Charge-resonance states: how bond softening and N₂ fragment energies respond

Model and conventions

Formulas use atomic units (a.u.). One electron moves between two point cores of charge Q at z = ±R/2. A field F along the axis adds Fz to its energy, so for F > 0 the up-field well lies at +R/2. The electron is bound to an isolated core by Ip. To first order in the other core's attraction, and without polarisation, its level is E₀ = −Ip − Q/R. H₂⁺ has Q = 1 and Ip = 1/2. A laser field F₀ cos ωt has intensity I = ε₀cF₀²/2 (SI).

Bond softening

Real mirror-image orbitals a and b, centred at −R/2 and +R/2 with overlap S, combine into σg,u = (b ± a)/√(2(1 ± S)). Their dipole ⟨σg|z|σu⟩ = R/(2√(1 − S²)) tends to R/2 at large R. We keep these two states, with dipole R/2, mean energy E₀ and splitting Δ(R). A static field couples them by FR/2 and gives the adiabatic levels

E± = E₀ ± √(Δ²/4 + F²R²/4).

For FR ≫ Δ the upper one becomes the up-field level E₀ + FR/2.

In the laser field, the rotating-wave approximation (F₀R/2 ≪ ω) keeps one of the two exponentials in cos ωt, so the coupling is F₀R/4. At the distance R₁ where Δ(R₁) = ω, the Floquet levels are therefore split by

G = F₀R₁/2.

The lower branch joins σg at small R to σu, less one photon, at large R. At the crossing it is pushed down by G/2: this is bond softening.

Critical distance and enhanced ionisation

On the axis the potential energy is V = −Q/|z + R/2| − Q/|z − R/2| + Fz. At F = 0 the inner barrier has height −4Q/R and rises above E₀ beyond

Rc = 3Q/Ip,

which is 6 a.u. for H₂⁺. Beyond Rc a classical electron stays in its well. We assume that at Rc it is caught in the up-field level, and that it escapes once this level clears the barriers of the static field.

Set R = Rc, x = 2z/R and f = FR²/Q, and measure energies in Q/R. The level is −4 + f/2. Between the cores V = −4/(1 − x²) + fx/2, which lies below the level for any f > 0. On the down-field side, with y = −x > 1,

V = −4y/(y² − 1) − fy/2.

Its maximum satisfies f = 8(y² + 1)/(y² − 1)². Equating this maximum to the level gives y²(y − 3) = 0, hence y = 3, f = 5/4 and the threshold field

Fc = 5Ip²/(36Q).

For an isolated core the barrier top −2√(QF) reaches −Ip at F = Ip²/(4Q). At Rc the molecule thus needs 5/9 of that field: this is enhanced ionisation. The threshold intensity Ic scales as Ip⁴/Q².

Fragment energy

Let the peak field exceed Fc, and let the electron leave at Rc with the nuclei at rest. With Coulomb repulsion as the sole force afterwards, the fragments share equally the kinetic energy

K = Q²/Rc = Q·Ip/3.

Question

For H₂⁺ we assume the large-R form Δ = 4R exp(−R − 1), with R > 1. At 800 nm and 1.0 × 10¹¹ W/cm², it gives R₁ = 4.83 a.u. and G = 0.111 eV.

For N₂ we model the step N₂³⁺ → N²⁺ + N²⁺ + e⁻ by Q = 2 and an assumed Ip = 30 eV. The model gives Rc = 2.88 Å, K = 20 eV and Ic = 2.50 × 10¹⁴ W/cm².

Predict the sign and size of the response to each separate change.

1. H₂⁺: the intensity is doubled.
2. H₂⁺: the wavelength is halved at fixed intensity.
3. N₂: Ip is raised by 10%.
4. N₂: Q is raised to 3, with Ip assumed proportional to Q.
5. N₂: the nuclei start from rest at an assumed R₀ = 1.1 Å, and the electron still leaves at Rc.

Reasoning

1. The resonance condition contains no field, so R₁ stays put. G follows F₀ and grows by √2.

2. A larger photon needs a larger splitting, so the crossing moves inward. Since d ln Δ/dR = −(1 − 1/R), the shift is about ln 2/(1 − 1/R₁) = 0.87 a.u. G falls in proportion, by about 18%.

3. A deeper level meets the barrier sooner. To first order Rc falls and K rises by 10%, while Ic rises by 40%.

4. Level and barrier deepen in the same ratio, so Rc is unchanged. K and Ic both scale as Q² and grow by 9/4.

5. Take the nuclei to move on the field-free mean curve E₀ + Q²/R = −Ip + Q(Q − 1)/R until they reach Rc. It is repulsive for Q > 1, so K gains Q(Q − 1)(1/R₀ − 1/Rc). The fractional gain is (1 − 1/Q)(Rc/R₀ − 1).

Calculation

1. R₁ remains 4.83 a.u., and G rises to 0.157 eV.

2. R₁ falls by 0.899 a.u. to 3.93 a.u. G falls by 18.6% to 0.0902 eV.

The splitting of the two Floquet levels of H₂⁺ dips to G at the crossing: doubling the intensity lifts the bottom of the dip by √2 without moving it, while halving the wavelength moves it inward from 4.83 to 3.93 a.u. and lowers it. The curves show the rotating-wave splitting √((Δ − ω)² + F₀²R²/4) against R for the reference case of 800 nm and 1.0 × 10¹¹ W/cm², and for each change separately. The vertical lines mark where Δ equals one and two times the reference photon energy.

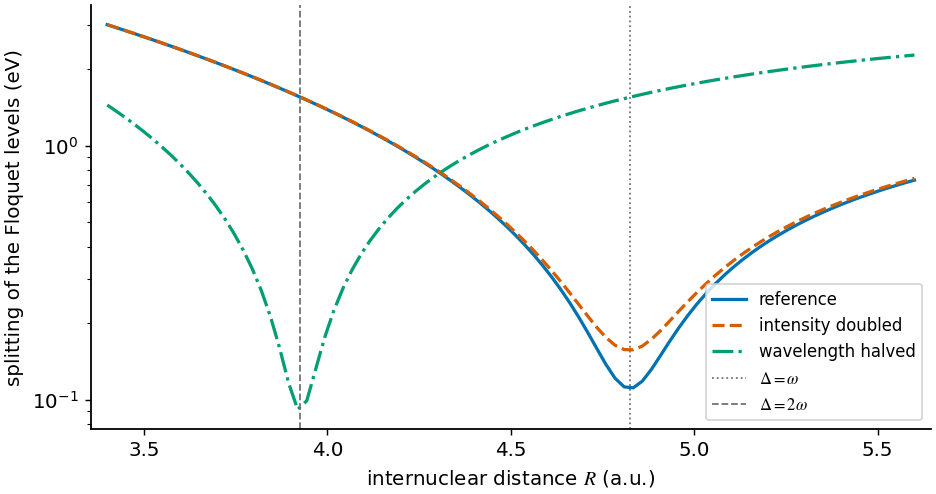

3. Rc falls by 9.09% to 2.62 Å, and K rises to 22 eV. Ic rises by 46.4%, more than the linear estimate because it goes as the fourth power.

4. With Ip = 45 eV, Rc remains 2.88 Å. K rises to 45 eV and Ic to 5.63 × 10¹⁴ W/cm².

5. K rises by 80.9% to 36.2 eV. Inverting this energy with K = Q²/R would give 1.59 Å, so ignoring the motion before ionisation underestimates the model's critical distance of 2.88 Å.